Dear colleague,

The relaxation times of a Markov state model, built from the equilibrium correlations of a reversible process, are lower bounds on those of the process itself, and the relative error of the slowest one falls at long lag as the inverse of the lag time. I derive both statements for you below, with their conditions, and then put numbers to them for a model of the contact and solvent-separated ion pairs of aqueous NaCl.

### 1. Premises

I assume four things.

1. The system has a finite number $N\ge3$ of configurations $x$ and moves among them as a continuous-time Markov process $X_t$. The rate of jumps from $x$ to $y\ne x$ is a constant $K_{xy}\ge0$, and I set $K_{xx}=-\sum_{y\ne x}K_{xy}$.
2. Every configuration can be reached from every other by jumps of nonzero rate.
3. The process is reversible: there are probabilities $\pi_x>0$, summing to one, that satisfy detailed balance, $\pi_xK_{xy}=\pi_yK_{yx}$.
4. Every correlation function below is an equilibrium expectation value of this process, free of sampling error.

Real functions $f(x)$ of the configuration are column vectors, $\mathbf 1$ is the function equal to one everywhere, and $\Pi$ is the diagonal matrix of the $\pi_x$. The weighted scalar product and its norm are

$$\langle f,g\rangle=\sum_x\pi_x f(x)g(x),\qquad \|f\|^2=\langle f,f\rangle .$$

The lag time is $\tau>0$. Eigenvalues are counted from zero, so that index 0 belongs to equilibrium and index 1 to the slowest relaxation.

### 2. The transfer operator is self-adjoint

Let $T_{xy}(\tau)$ be the probability of finding the system in $y$ a time $\tau$ after it was in $x$. The master equation $dT/d\tau=TK$, started from the unit matrix, gives $T(\tau)=e^{\tau K}$. The rows of $K$ sum to zero, so $K\mathbf 1=0$ and $T\mathbf 1=\mathbf 1$.

Premise 3 reads $\Pi K=K^{\mathsf T}\Pi$. Applying it $m$ times gives $\Pi K^m=(K^{\mathsf T})^m\Pi$, and summing the exponential series gives

$$\pi_xT_{xy}(\tau)=\pi_yT_{yx}(\tau). \tag{1}$$

The sum of (1) over $x$ is $\sum_x\pi_xT_{xy}=\pi_y$, so the $\pi_x$ form the equilibrium distribution.

Suppose you prepare a distribution $\rho_x=\pi_xu(x)$. After a time $\tau$ it has become $\sum_x\pi_xu(x)T_{xy}$, which by (1) equals $\pi_y(Tu)(y)$. Thus $T$ propagates the ratio $u$ of a distribution to the equilibrium one, and in this role I call it the transfer operator. Equation (1) also gives

$$\langle f,Tg\rangle=\sum_{x,y}\pi_xT_{xy}f(x)g(y)=\sum_{x,y}\pi_yT_{yx}f(x)g(y)=\langle Tf,g\rangle . \tag{2}$$

The transfer operator is therefore self-adjoint in the weighted product. The same line with $K$ in place of $T$ shows that $K$ is self-adjoint too.

### 3. Its eigenvalues define the relaxation times

From the definition of the diagonal of $K$ we have $(Kf)(x)=\sum_{y\ne x}K_{xy}[f(y)-f(x)]$, and hence

$$-\langle f,Kf\rangle=\sum_{x\ne y}\pi_xK_{xy}\,f(x)\,[f(x)-f(y)] ,$$

where the sum runs over ordered pairs. Exchange the names $x$ and $y$, use detailed balance, and average the two forms of the sum:

$$-\langle f,Kf\rangle=\frac12\sum_{x\ne y}\pi_xK_{xy}\,[f(x)-f(y)]^2\ge0 . \tag{3}$$

If this vanishes, $f$ takes the same value at both ends of every allowed jump, and by premise 2 it is constant.

The spectral theorem for a self-adjoint operator in finite dimension supplies a complete orthonormal set of real eigenfunctions, $K\psi_k=-\kappa_k\psi_k$. By (3) no $\kappa_k$ is negative, and the eigenvalue zero is simple, with $\psi_0=\mathbf 1$. I order the rates as $0=\kappa_0<\kappa_1\le\dots\le\kappa_{N-1}$. The same functions diagonalise $T=e^{\tau K}$:

$$T\psi_k=\lambda_k\psi_k,\qquad \lambda_k=e^{-\kappa_k\tau},\qquad 1=\lambda_0>\lambda_1\ge\dots\ge\lambda_{N-1}>0 . \tag{4}$$

For $k\ge1$, the component of a prepared distribution along $\psi_k$ decays with the relaxation time $t_k=1/\kappa_k=-\tau/\ln\lambda_k$, which is independent of the lag.

Now take any nonzero observable $f=\sum_kc_k\psi_k$, with $c_k=\langle\psi_k,f\rangle$. The equilibrium probability of being in $x$ at time zero and in $y$ at time $\tau$ is $\pi_xT_{xy}$, so the expectation of $f(X_0)f(X_\tau)$ is $\langle f,Tf\rangle$. Dividing by its value at zero lag defines the Rayleigh quotient

$$R[f]=\frac{\langle f,Tf\rangle}{\langle f,f\rangle}=\frac{\sum_kc_k^2\lambda_k}{\sum_kc_k^2}. \tag{5}$$

A normalised autocorrelation function is thus a mean of the eigenvalues with nonnegative weights. It lies between the smallest and the largest eigenvalue present in $f$.

### 4. A finite basis gives a generalised eigenvalue problem

Choose $n$ linearly independent observables $\chi_1,\dots,\chi_n$, with $2\le n\le N$. I require that they do not depend on $\tau$ and that their span $V$ contains $\mathbf 1$. Their correlation matrices are

$$C_{ab}(\tau)=\mathbb E\,[\chi_a(X_0)\chi_b(X_\tau)]=\langle\chi_a,T\chi_b\rangle,\qquad C_{ab}(0)=\langle\chi_a,\chi_b\rangle .$$

By (2), $C(\tau)$ is symmetric. For $f=\sum_av_a\chi_a$ we have $v^{\mathsf T}C(0)v=\|f\|^2$, which linear independence makes positive for $v\ne0$; so $C(0)$ is positive definite. The quotient (5) and its gradient with respect to the coefficients are

$$R=\frac{v^{\mathsf T}C(\tau)v}{v^{\mathsf T}C(0)v},\qquad \nabla_vR=\frac{2\,[C(\tau)v-R\,C(0)v]}{v^{\mathsf T}C(0)v}.$$

The stationary points of $R$ within $V$ are therefore the solutions of

$$C(\tau)\,v=\hat\lambda\,C(0)\,v , \tag{6}$$

and $\hat\lambda$ is the value of $R$ there. A hat marks a quantity obtained from the basis.

The substitution $z=C(0)^{1/2}v$ turns (6) into the ordinary eigenvalue problem of the symmetric matrix $C(0)^{-1/2}C(\tau)C(0)^{-1/2}$. That matrix has $n$ real eigenvalues $\hat\lambda_0\ge\dots\ge\hat\lambda_{n-1}$ and orthonormal eigenvectors. Transforming back gives $n$ functions $\hat f_k$ that span $V$ and satisfy

$$\langle\hat f_k,\hat f_l\rangle=\delta_{kl},\qquad \langle\hat f_k,T\hat f_l\rangle=\hat\lambda_k\,\delta_{kl}. \tag{7}$$

### 5. The variational principle

Fix $k$ between 0 and $n-1$, and consider the combinations $f=\sum_{l=0}^kb_l\hat f_l$. By (7), each nonzero one has

$$R[f]=\frac{\sum_{l\le k}b_l^2\hat\lambda_l}{\sum_{l\le k}b_l^2}\ge\hat\lambda_k .$$

Demand in addition that $f$ be orthogonal to $\psi_0,\dots,\psi_{k-1}$. These are $k$ homogeneous linear conditions on $k+1$ coefficients, so a nonzero solution exists. For that solution $c_0=\dots=c_{k-1}=0$, and (5) is a mean of eigenvalues no larger than $\lambda_k$. One and the same function thus obeys $\hat\lambda_k\le R[f]\le\lambda_k$. Moreover $\hat\lambda_k=R[\hat f_k]$ is a mean of the positive numbers (4). Together these give

$$0<\hat\lambda_k\le\lambda_k,\qquad k=0,\dots,n-1 . \tag{8}$$

For $k\ge1$ both eigenvalues lie between zero and one, where $-\tau/\ln\lambda$ is an increasing function of $\lambda$. The implied relaxation times therefore satisfy

$$\boxed{\;\hat t_k(\tau)=-\frac{\tau}{\ln\hat\lambda_k(\tau)}\le t_k\;}\qquad k=1,\dots,n-1 . \tag{9}$$

This is the variational principle, and it holds for each lag and each admissible basis.

The argument also compares two bases. Let $V$ be contained in a larger space $V'$, whose solutions of (6) carry a prime. Every function in $V$ can be expanded in the $\hat f'_l$, and by (7) its quotient is a mean of the $\hat\lambda'_l$. Repeating the proof with the $\hat f'_l$ in place of the $\psi_l$ gives $\hat\lambda_k\le\hat\lambda'_k$, so that

$$\hat t_k\le\hat t'_k\le t_k . \tag{10}$$

Enlarging the basis cannot worsen any of the times. More generally, if you compare two bases at the same lag, (9) tells you that the one with the longer time is closer to $t_k$, and you need not know $t_k$ to decide.

### 6. Indicator functions give the Markov state model

Divide the configurations into $n$ nonempty, disjoint cells $S_1,\dots,S_n$ that together cover them all. Let $\chi_a$ equal one on $S_a$ and zero elsewhere. These indicator functions are linearly independent and add up to $\mathbf 1$, so they form an admissible basis. With the cell populations $p_a=\sum_{x\in S_a}\pi_x$,

$$C_{ab}(0)=p_a\delta_{ab},\qquad C_{ab}(\tau)=\Pr(X_0\in S_a,\;X_\tau\in S_b).$$

Multiplying (6) by $C(0)^{-1}$ gives

$$Mv=\hat\lambda v,\qquad M_{ab}=\frac{C_{ab}(\tau)}{p_a}=\Pr(X_\tau\in S_b\mid X_0\in S_a). \tag{11}$$

The matrix $M$ is the transition matrix of the Markov state model. Its rows sum to one, and the symmetry of $C(\tau)$ gives it detailed balance, $p_aM_{ab}=p_bM_{ba}$. Its eigenvalues are the $\hat\lambda_k$, so its relaxation times obey (9). I have made no assumption that the sequence of visited cells is itself a Markov process.

Splitting a cell enlarges $V$, because the old indicator is the sum of the new ones; hence (10) applies to every refinement of a partition. For two cells, the trace of $M$ equals $1+\hat\lambda_1$, which gives $\hat\lambda_1=1-M_{12}-M_{21}$.

### 7. Two-sided bounds on the slowest eigenvalue

From here on I add the premise that the slowest relaxation is separated from the next one, $\Delta=\kappa_2-\kappa_1>0$. Let $P$ be the orthogonal projector onto $V$ in the weighted product, and define the overlap

$$w=\|P\psi_1\|^2=1-\|\psi_1-P\psi_1\|^2 . \tag{12}$$

The second form is Pythagoras' theorem, and it shows that $0\le w\le1$. For indicator functions, $P$ replaces $\psi_1$ in each cell by its mean $m_a=p_a^{-1}\sum_{x\in S_a}\pi_x\psi_1(x)$, so that

$$w=\sum_ap_am_a^2,\qquad 1-w=\sum_a\sum_{x\in S_a}\pi_x\,[\psi_1(x)-m_a]^2 . \tag{13}$$

Thus $1-w$ is the variance of the slow eigenfunction within the cells, averaged with the cell populations.

Since $\mathbf 1$ lies in $V$ and $T\mathbf 1=\mathbf 1$, we may take $\hat f_0=\mathbf 1$, with $\hat\lambda_0=1$. By (7), $\hat\lambda_1$ is then the maximum of $R[f]$ over the trial functions, by which I mean the $f$ in $V$ with $\|f\|=1$ and $\langle\mathbf 1,f\rangle=0$. For each of them $c_0=0$ and $\sum_{k\ge1}c_k^2=1$.

To bound this maximum from above, note that $f=Pf$, so that $c_1=\langle\psi_1,Pf\rangle=\langle P\psi_1,f\rangle$. The Cauchy–Schwarz inequality gives $c_1^2\le w$. Replacing every $\lambda_k$ with $k\ge2$ in (5) by $\lambda_2$,

$$R[f]\le c_1^2\lambda_1+(1-c_1^2)\lambda_2\le w\lambda_1+(1-w)\lambda_2 ,$$

where the last step uses $\lambda_1>\lambda_2$.

To bound it from below, suppose $w>0$ and choose $f=P\psi_1/\sqrt w$. This is a trial function, because it has unit norm and $\langle\mathbf 1,P\psi_1\rangle=\langle P\mathbf 1,\psi_1\rangle=\langle\psi_0,\psi_1\rangle=0$. Its coefficient is $c_1=\sqrt w$, and the other terms of (5) are nonnegative, so $R[f]\ge w\lambda_1$. We arrive at

$$w\lambda_1\le\hat\lambda_1\le w\lambda_1+(1-w)\lambda_2 . \tag{14}$$

If $w=1$, the bounds coincide and $\hat t_1=t_1$ at every lag. If $w=0$, the upper bound gives $\hat t_1\le t_2$ at every lag, so the basis misses the slowest process however long you wait. In what follows I take $0<w<1$.

### 8. The error falls as the inverse lag

Define $L(\tau)=\ln(\lambda_1/\hat\lambda_1)$. Divide (14) by $\lambda_1$, use $\lambda_2/\lambda_1=e^{-\Delta\tau}$, and take logarithms:

$$\ln\frac1w-\delta(\tau)\le L(\tau)\le\ln\frac1w,\qquad \delta(\tau)=\ln\!\left[1+\frac{1-w}{w}\,e^{-\Delta\tau}\right]. \tag{15}$$

The function $\delta$ starts from $\ln(1/w)$ at zero lag and decays exponentially at long lag, so $L$ tends to the constant $\ln(1/w)$.

By the definition of $L$, we have $-\ln\hat\lambda_1=\tau/t_1+L$. Dividing by $\tau$ gives the implied rate and, from it, the relative error $\varepsilon$ of the slowest time:

$$\frac1{\hat t_1}=\frac1{t_1}+\frac{L}{\tau},\qquad \varepsilon\equiv\frac{t_1-\hat t_1}{t_1}=\frac{t_1L}{\tau+t_1L}. \tag{16}$$

The last expression increases with $L$, so I may insert the two bounds (15). With the time $\tau_0=t_1\ln(1/w)$, the result is

$$\boxed{\;\frac{\tau_0-t_1\delta}{\tau+\tau_0-t_1\delta}\le\varepsilon\le\frac{\tau_0}{\tau+\tau_0},\qquad \lim_{\tau\to\infty}\tau\,\varepsilon=\tau_0\;} \tag{17}$$

The limit follows because both bounds, multiplied by $\tau$, tend to $\tau_0$. The law $\varepsilon\simeq\tau_0/\tau$ therefore sets in when two conditions are met: the faster modes have decayed, $t_1\delta\ll\tau_0$, and the lag is long, $\tau\gg\tau_0$. Its origin is the prefactor in $\hat\lambda_1\simeq we^{-\tau/t_1}$, which the logarithm in (9) turns into an added rate $\ln(1/w)/\tau$.

If you want a relative error no larger than $\eta$, the upper bound in (17) shows that it suffices to choose a lag of at least

$$\tau_\eta=\tau_0\,\frac{1-\eta}{\eta}. \tag{18}$$

You can also cancel the prefactor by combining two lags. Define a time $t_*$ by

$$\frac1{t_*}=\frac1\tau\ln\frac{\hat\lambda_1(\tau)}{\hat\lambda_1(2\tau)}=\frac1{t_1}+\frac{L(2\tau)-L(\tau)}{\tau}. \tag{19}$$

The ratio $\hat\lambda_1/\lambda_1$ is the maximum of $\sum_{k\ge1}c_k^2e^{-(\kappa_k-\kappa_1)\tau}$ over the trial functions. No term of this sum increases with $\tau$, and the set of trial functions is independent of $\tau$, so $L$ cannot decrease. By (15), its rise from $\tau$ to $2\tau$ is at most $\delta(\tau)$. Hence

$$0\le\frac1{t_*}-\frac1{t_1}\le\frac{\delta(\tau)}{\tau}. \tag{20}$$

The time $t_*$ is again a lower bound on $t_1$, and its error vanishes at least exponentially with the lag.

### 9. Illustration: a model ion pair

I represent a Na⁺–Cl⁻ pair in water by its separation $r$ and assume that $r$ performs a Markov jump process. All parameters here are assumed, and the results belong to this model.

The separation is confined to an assumed set of $N$ = 24 spherical shells, of assumed thickness $h$ = 0.15 Å, which begin at an assumed radius $r_{\min}$ = 2.0 Å and so end at 5.6 Å. Their midpoints are $r_x=r_{\min}+(x+\tfrac12)h$, with $x=0,\dots,N-1$. The potential of mean force, in units of the thermal energy, and the equilibrium weights are

$$U(r)=B\sin^2\frac{\pi(r-r_c)}{d},\qquad \pi_x\propto r_x^2\,e^{-U(r_x)} .$$

Here $\pi$ without a subscript is the circle number, and $r_x^2$ accounts for the area of the shell. I assume $B$ = 4, $r_c$ = 2.8 Å and $d$ = 2.0 Å. The contact minimum of $U$ is then at $r_c$, the solvent-separated minimum at 4.8 Å, and the barrier between them at 3.8 Å.

Jumps connect neighbouring shells, with none out of either end, at the rates

$$K_{x,x\pm1}=\frac{D}{h^2}\sqrt{\frac{\pi_{x\pm1}}{\pi_x}} ,$$

where the relative diffusion coefficient is assumed to be $D$ = 0.2 Å²/ps. The chain is connected, and the flux $\pi_xK_{x,x+1}=(D/h^2)\sqrt{\pi_x\pi_{x+1}}$ is symmetric in the two shells, so premises 1 to 3 hold. I compute the correlation matrices from $e^{\tau K}$, which satisfies premise 4.

The symmetric matrix $-\Pi^{1/2}K\Pi^{-1/2}$ has the eigenvalues $\kappa_k$ and the unit eigenvectors $\Pi^{1/2}\psi_k$. Diagonalising it gives $t_1$ = 40.07 ps and $t_2$ = 0.402 ps, so that $\Delta$ = 2.47 ps⁻¹ is positive.

I compare three partitions. The *barrier cut* has two cells, divided at 3.8 Å; these are the contact pair, with population 0.256, and the solvent-separated pair. The *inner cut* has two cells divided at 3.35 Å, on the contact side of the barrier. The third partition has *eight cells* of three shells each and refines both of the others. Equations (13) and (18), with a target error $\eta$ of 1 %, give:

| Partition | $1-w$ | $\tau_0$ (ps) | $\tau_\eta$ (ps) |
|---|---|---|---|
| Barrier cut | 0.00522 | 0.210 | 20.8 |
| Inner cut | 0.0402 | 1.64 | 163 |
| Eight cells | 0.00180 | 0.0721 | 7.14 |

The step function that distinguishes contact from solvent-separated pairs carries 99.5 % of the squared norm of $\psi_1$, which identifies $t_1$ as the relaxation time of the exchange between them. Moving the cut inward from the barrier multiplies $\tau_0$ by 7.8 and makes $\tau_\eta$ longer than $t_1$ itself.

Solving (6) at five lags gives the implied times $\hat t_1$ below. The last two columns set the relative error of the inner cut beside its upper bound from (17).

| $\tau$ (ps) | Barrier cut (ps) | Inner cut (ps) | Eight cells (ps) | $\varepsilon$, inner cut (%) | $\tau_0/(\tau+\tau_0)$ (%) |
|---|---|---|---|---|---|
| 1 | 33.18 | 15.46 | 37.37 | 61.41 | 62.17 |
| 2 | 36.27 | 22.02 | 38.67 | 45.05 | 45.11 |
| 4 | 38.07 | 28.40 | 39.36 | 29.12 | 29.12 |
| 8 | 39.04 | 33.24 | 39.71 | 17.04 | 17.04 |
| 16 | 39.55 | 36.33 | 39.89 | 9.31 | 9.31 |

Every implied time lies below $t_1$, as (9) requires, and at each lag the eight cells give a longer time than either two-cell model, as (10) requires. In the last three rows the error agrees with its upper bound to better than one part in a thousand. The last doubling of the lag divides the error by 1.83, a factor that tends to 2 at long lag by (17).

The bounds (17) show how the inverse-lag law sets in: I plot the upper bound $\tau_0/(\tau+\tau_0)$ against the lag for each of the three partitions, with the errors of the tabulated times as points. For the inner cut I add the lower bound, which merges with the upper one at about 2 ps, once the faster modes have decayed. For $\tau\gg\tau_0$ the curves become parallel lines of slope $-1$ on the logarithmic axes, so a better partition lowers the prefactor $\tau_0$ but leaves the power of the lag unchanged.

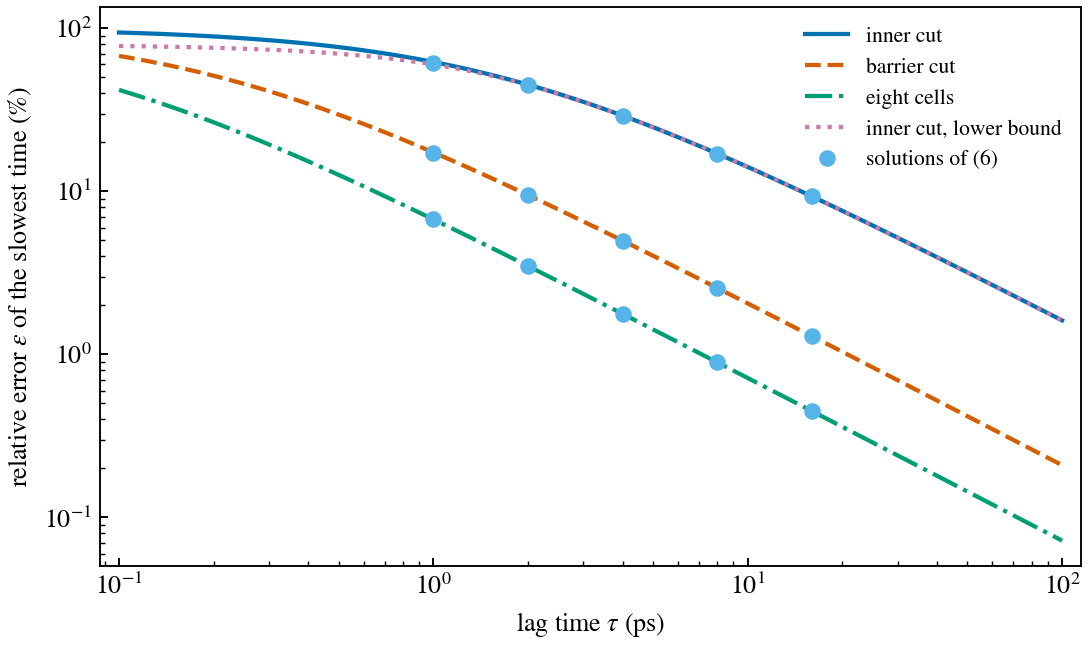

Finally, apply (19) to the inner cut, with the lags 2 and 4 ps. Taken separately, they give you times that are too short by 45.0 % and 29.1 %. Taken together, they give $t_*$ = 39.99 ps, which lies below the model's $t_1$ = 40.07 ps by 0.19 %.